# Quantised charging of monolayer-protected clusters

**Conventions.** $e>0$ is the elementary charge, $k$ the Boltzmann constant, $ze$ the charge of a cluster core. $E$ is the electrode potential against a fixed reference, and an electron in the electrode has energy $-eE$ on that scale. $E(z/z{-}1)$ is the formal potential of the couple with core charges $ze$ and $(z-1)e$. Anodic current is positive.

**Premises.** $N$ identical, independent clusters sit in a thin electrolyte layer and stay in equilibrium with the electrode. Each has a conducting core of radius $r$ and a dielectric shell of thickness $d$ and relative permittivity $\varepsilon$. The electrolyte outside the shell acts as a conductor at the bulk solution potential. The temperature is 298 K.

**Model cluster M**, used in Problems 1 to 6: assumed values $r=$ 0.8 nm, $d=$ 0.8 nm, $\varepsilon=$ 3.

## Problem 1. Capacitance of one cluster

Find the capacitance $C$ between core and electrolyte, and the work stored at core charge $Q$.

**Solution.** Gauss's law gives the field in the shell at distance $x$ from the centre:

$$\mathcal E(x)=\frac{Q}{4\pi\varepsilon_0\varepsilon x^2},\qquad r<x<r+d .$$

The potential of the core relative to the electrolyte is

$$\int_r^{r+d}\mathcal E\,dx=\frac{Q}{4\pi\varepsilon_0\varepsilon}\left(\frac1r-\frac1{r+d}\right)=\frac{Q}{4\pi\varepsilon_0\varepsilon}\,\frac{d}{r(r+d)} .$$

Hence

$$C=4\pi\varepsilon_0\varepsilon\,\frac{r(r+d)}{d}.$$

The conducting electrolyte carries the countercharge $-Q$ at $x=r+d$, so there is no field outside. The stored work is the field energy of the shell:

$$\int_r^{r+d}\frac{\varepsilon_0\varepsilon\,\mathcal E^2}{2}\,4\pi x^2\,dx=\frac{Q^2}{2C}.$$

For cluster M, $C/e=$ 3.33 V⁻¹: this many elementary charges per volt. A potential change of one volt therefore moves a small number of electrons, and their discreteness must be kept.

## Problem 2. The ladder of formal potentials

The core is metallic: apart from the charging work, its free energy is taken as linear in $z$, and all charge states have the same degeneracy. Find $E(z/z{-}1)$ and the spacing.

**Solution.** Take $z$ electrons from the neutral core and put them into the electrode. Write the linear part of the core free energy as $zeE_{\mathrm{pzc}}$, which defines $E_{\mathrm{pzc}}$. The free energy of core plus transferred electrons, relative to $z=0$, is

$$\Omega(z)=zeE_{\mathrm{pzc}}+\frac{z^2e^2}{2C}-zeE .$$

If $z$ were continuous, the minimum would lie at $ze=C(E-E_{\mathrm{pzc}})$. The core would then be uncharged at $E=E_{\mathrm{pzc}}$, which is thus the potential of zero charge.

For integer $z$, two neighbouring states are equally populated when $\Omega(z)=\Omega(z-1)$. With $z^2-(z-1)^2=2z-1$ this gives

$$E(z/z{-}1)=E_{\mathrm{pzc}}+\left(z-\tfrac12\right)\frac eC .$$

The spacing of successive formal potentials is $e/C$. The potential of zero charge lies midway between $E(1/0)$ and $E(0/{-}1)$.

For cluster M the spacing is 0.300 V, so $E(1/0)$ lies 0.150 V above $E_{\mathrm{pzc}}$.

## Problem 3. Shape and width of one peak

The potential is swept at a slow rate $v=dE/dt>0$ near $E(z/z{-}1)$. Suppose that the states $z$ and $z-1$ alone are populated. Find the current and its full width at half maximum.

**Solution.** Let $f$ be the fraction of clusters in state $z$, and let

$$x=\frac{e\,[E-E(z/z{-}1)]}{kT}.$$

The Boltzmann ratio is $f/(1-f)=e^{x}$, so $f=1/(1+e^{-x})$. Each cluster passing from $z-1$ to $z$ delivers one electron to the electrode:

$$i=Ne\,v\,\frac{df}{dE}=\frac{Ne^2v}{4kT}\,\frac1{\cosh^2(x/2)} .$$

The current is half its maximum where $\cosh^2(x/2)=2$, that is at $x=\pm2\ln(1+\sqrt2)$. The full width is

$$W=4\ln(1+\sqrt2)\,\frac{kT}{e}.$$

The prefactor is 3.53, and $W=$ 90.5 mV at the stated temperature. The width contains neither $C$ nor $z$.

## Problem 4. All charge states together

Drop the restriction to two states. Find the differential capacitance $C_{\mathrm d}=e\,d\langle z\rangle/dE$ per cluster, and its average over one spacing.

**Solution.** Introduce two pure numbers, the charging energy in thermal units and the continuous charge:

$$b=\frac{e^2}{CkT},\qquad \nu=\frac{C(E-E_{\mathrm{pzc}})}{e}.$$

Completing the square in $\Omega(z)$ gives

$$\frac{\Omega(z)}{kT}=\frac b2(z-\nu)^2-\frac b2\nu^2 .$$

The last term is common to all states. The populations are therefore proportional to $\exp[-b(z-\nu)^2/2]$, with $z$ running over all integers.

The logarithm of a weight has the $\nu$-derivative $b(z-\nu)$. Differentiating the mean then gives

$$\frac{d\langle z\rangle}{d\nu}=b\left(\langle z^2\rangle-\langle z\rangle^2\right).$$

Since $d\nu/dE=C/e$,

$$\frac{C_{\mathrm d}}{C}=b\,\mathrm{Var}(z),\qquad i=NvC_{\mathrm d}.$$

*Average.* Raising $\nu$ by 1 shifts the whole distribution by one charge, so $\langle z\rangle(\nu+1)=\langle z\rangle(\nu)+1$. The average of $C_{\mathrm d}/C$ over one period of $\nu$ is therefore 1. Charge quantisation redistributes the charging current along the potential axis and leaves its mean at the classical value $NvC$.

*Link to Problem 3.* With two equally populated states the variance is $1/4$. Then $C_{\mathrm d}=bC/4=e^2/4kT$, which is the peak value found there.

## Problem 5. When are the peaks resolved?

Call peaks resolved when the current in the valley between them is less than half the peak current. (a) Find the ripple for small $b$. (b) Find the value $b^*$ at which valley and half peak are equal. (c) Test the case in which the spacing equals the peak width.

**Solution.** (a) Let $\Theta(\nu)=\sum_z e^{-b(z-\nu)^2/2}$. Since $d\ln\Theta/d\nu=b(\langle z\rangle-\nu)$,

$$\frac{C_{\mathrm d}}{C}=1+\frac1b\frac{d^2\ln\Theta}{d\nu^2}.$$

Poisson summation turns the sum into

$$\Theta=\sqrt{\frac{2\pi}{b}}\left[1+2\sum_{m\ge1}e^{-2\pi^2m^2/b}\cos2\pi m\nu\right].$$

For $e^{-2\pi^2/b}\ll1$ keep $m=1$ and expand the logarithm to first order:

$$\frac{C_{\mathrm d}}{C}\simeq1-\frac{8\pi^2}{b}\,e^{-2\pi^2/b}\cos2\pi\nu .$$

The maxima lie at half-integer $\nu$, which are the formal potentials of Problem 2. The valleys lie at integer $\nu$. As $b\to0$ the ripple vanishes exponentially and the classical capacitance $C$ remains.

(b) In the valley $\nu=0$, keep $z=0,\pm1$ and write $q=e^{-b/2}$. The variance is $2q/(1+2q)$. At the peak $\nu=\tfrac12$, keep $z=0,1$, with variance $\tfrac14$. The valley is half the peak when

$$\frac{2q}{1+2q}=\frac18\;\Rightarrow\;q=\frac1{14}\;\Rightarrow\;b=2\ln14 ,$$

which is 5.28. Summing over more charge states until the result is stable gives $b^*=$ 5.18.

(c) In units of $kT/e$ the spacing is $b$ and the width is $4\ln(1+\sqrt2)$. The summed variances give:

| Case | $b$ | valley/peak |
|---|---|---|
| spacing equals width | 3.53 | 0.847 |
| threshold | 5.18 | 1/2 |
| cluster M | 11.7 | 0.0231 |

A spacing equal to $W$ does not resolve the peaks, because neighbouring peaks fill the valley. At threshold the spacing is 1.47 times $W$. Cluster M is resolved.

How far apart must neighbouring peaks lie for the valley between them to fall below half the peak current? The plot shows the valley-to-peak ratio from the summed variances, which depends on the spacing $b$ alone, in units of $kT/e$. The ratio falls from nearly 1 at small spacing, is still 0.847 where the spacing equals $W$, and crosses one half only at $b^*=$ 5.18.

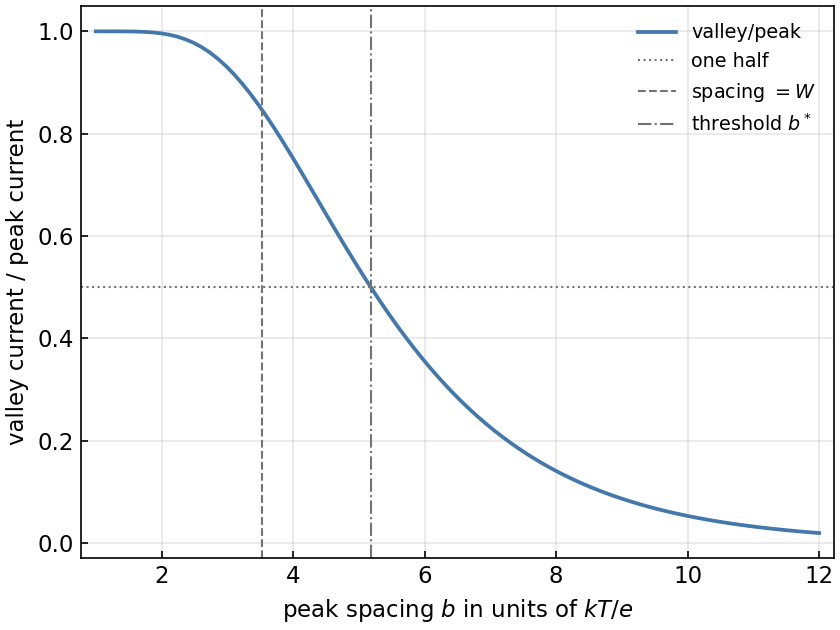

## Problem 6. Core radius at threshold, and size spread

(a) Keep the shell of cluster M and find the core radius $r^*$ at which $b=b^*$. (b) Let the core radius of cluster M vary by an assumed $\delta r=$ 0.05 nm, with $E_{\mathrm{pzc}}$ unchanged. Which peaks move by less than $W$?

**Solution.** (a) Setting $e^2/(CkT)=b^*$ fixes a length:

$$\frac{r^*(r^*+d)}{d}=\ell,\qquad \ell=\frac{e^2}{4\pi\varepsilon_0\varepsilon\,b^*kT}.$$

The positive root of $r^{*2}+r^*d-\ell d=0$ is

$$r^*=\frac d2\left(\sqrt{1+\frac{4\ell}{d}}-1\right).$$

Here $\ell=$ 3.61 nm and $r^*=$ 1.35 nm. Since $C$ grows with $r$, a core smaller than $r^*$ has a spacing larger than the threshold value. Cluster M lies on that side.

(b) From $\ln C=\ln r+\ln(r+d)+\text{const}$,

$$\frac{\delta C}{C}=\left(\frac1r+\frac1{r+d}\right)\delta r .$$

To first order the formal potential moves by

$$\delta E(z/z{-}1)=-\left(z-\tfrac12\right)\frac eC\left(\frac1r+\frac1{r+d}\right)\delta r .$$

The shift grows in proportion to $|z-\tfrac12|$, so peaks far from $E_{\mathrm{pzc}}$ spread most. For cluster M it is 28.1 mV times $|z-\tfrac12|$. It stays below $W$ for $|z-\tfrac12|\le\tfrac52$, that is for the six couples from $z=-2$ to $z=3$. At $|z-\tfrac12|=\tfrac72$ it exceeds $W$.

## Problem 7. Adding a level gap

A small core has discrete orbitals. At charge number $z_c$ its highest occupied orbital (HOMO, energy $\epsilon_H$) is full and its lowest unoccupied orbital (LUMO, energy $\epsilon_L$) is empty. Both have spin degeneracy alone. Orbital energies refer to the uncharged core on the scale of $-eE$, and do not depend on $z$. The charging work remains $z^2e^2/2C$. Let $\Delta=\epsilon_L-\epsilon_H\gg kT$, and let all other orbitals lie many $kT$ away from these two. Find the peak spacings around $z_c$.

**Solution.** The step from $z-1$ to $z$ removes an electron from an orbital of energy $\epsilon$. Let $g_z$ be the number of spin states at charge $z$. Its entropy contributes $-kT\ln g_z$ to the free energy, so

$$eE(z/z{-}1)=\left(z-\tfrac12\right)\frac{e^2}{C}-\epsilon-kT\ln\frac{g_z}{g_{z-1}} .$$

The closed shell has $g=1$. One hole in the HOMO or one electron in the LUMO gives $g=2$. Two holes or two electrons give $g=1$ again. The four couples are:

- $eE(z_c{+}2/z_c{+}1)=(z_c+\tfrac32)e^2/C-\epsilon_H+kT\ln2$
- $eE(z_c{+}1/z_c)=(z_c+\tfrac12)e^2/C-\epsilon_H-kT\ln2$
- $eE(z_c/z_c{-}1)=(z_c-\tfrac12)e^2/C-\epsilon_L+kT\ln2$
- $eE(z_c{-}1/z_c{-}2)=(z_c-\tfrac32)e^2/C-\epsilon_L-kT\ln2$

Subtract neighbours. Within one orbital the spacing is

$$S_1=\frac eC+\frac{2kT\ln2}{e},$$

and across the gap it is

$$S_\Delta=\frac eC+\frac\Delta e-\frac{2kT\ln2}{e}.$$

Without the spin terms these are $e/C$ and $e/C+\Delta/e$: the level gap adds to the charging step. The gap follows from the two spacings as

$$\Delta=e(S_\Delta-S_1)+4kT\ln2 .$$

A degeneracy ratio shifts the midpoint of a peak and leaves the function $1/\cosh^2$ unchanged. The width is still $W$.

## Problem 8. Application to an Au₂₅ thiolate cluster

A model of the Au₂₅ thiolate cluster has the HOMO–LUMO gap $\Delta=$ 1.3 eV, read as the orbital gap of Problem 7. Assumed are a core radius of 0.5 nm, the shell of cluster M, a closed shell at $z_c=-1$, and the orbital structure of Problem 7. Find the four peak positions relative to $E(0/{-}1)$, and decide whether the peaks are resolved.

**Solution.** *Charging step.* The formula of Problem 1 gives $C/e=$ 1.69 V⁻¹ and $e/C=$ 0.591 V.

*Spacings.* The spin term $2kT\ln2/e$ is 35.6 mV. Hence $S_1=$ 0.626 V and $S_\Delta=$ 1.86 V.

*Positions.* With $z_c=-1$, the couples $1/0$ and $0/{-}1$ empty the HOMO on oxidation. The couples $-1/{-}2$ and $-2/{-}3$ fill the LUMO on reduction.

| Couple | Orbital | $E-E(0/{-}1)$ in V |
|---|---|---|
| $1/0$ | HOMO | 0.626 |
| $0/{-}1$ | HOMO | 0 |
| $-1/{-}2$ | LUMO | −1.86 |
| $-2/{-}3$ | LUMO | −2.48 |

The wide interval lies between $0/{-}1$ and $-1/{-}2$, where the closed-shell anion is the stable state.

*Resolution.* Take the potential midway between two peaks a distance $S_1$ apart. Each neighbour of the middle charge state has relative population $p=e^{-eS_1/2kT}$. For $p\ll1$ the variance is $2p$, against $\tfrac14$ at a peak, so

$$\frac{\text{valley}}{\text{peak}}\simeq8\,e^{-eS_1/2kT}.$$

This is 4.0 × 10⁻⁵, far below one half. The narrower spacing $S_1$ is 6.92 times the peak width, and $S_\Delta$ is larger still. All four peaks of the model are resolved.

*Reading the gap back.* The difference $e(S_\Delta-S_1)$ is 1.23 eV. Adding $4kT\ln2=$ 0.0712 eV restores $\Delta$. The full interval $eS_\Delta=$ 1.86 eV exceeds the orbital gap because it also contains the charging energy $e^2/C$.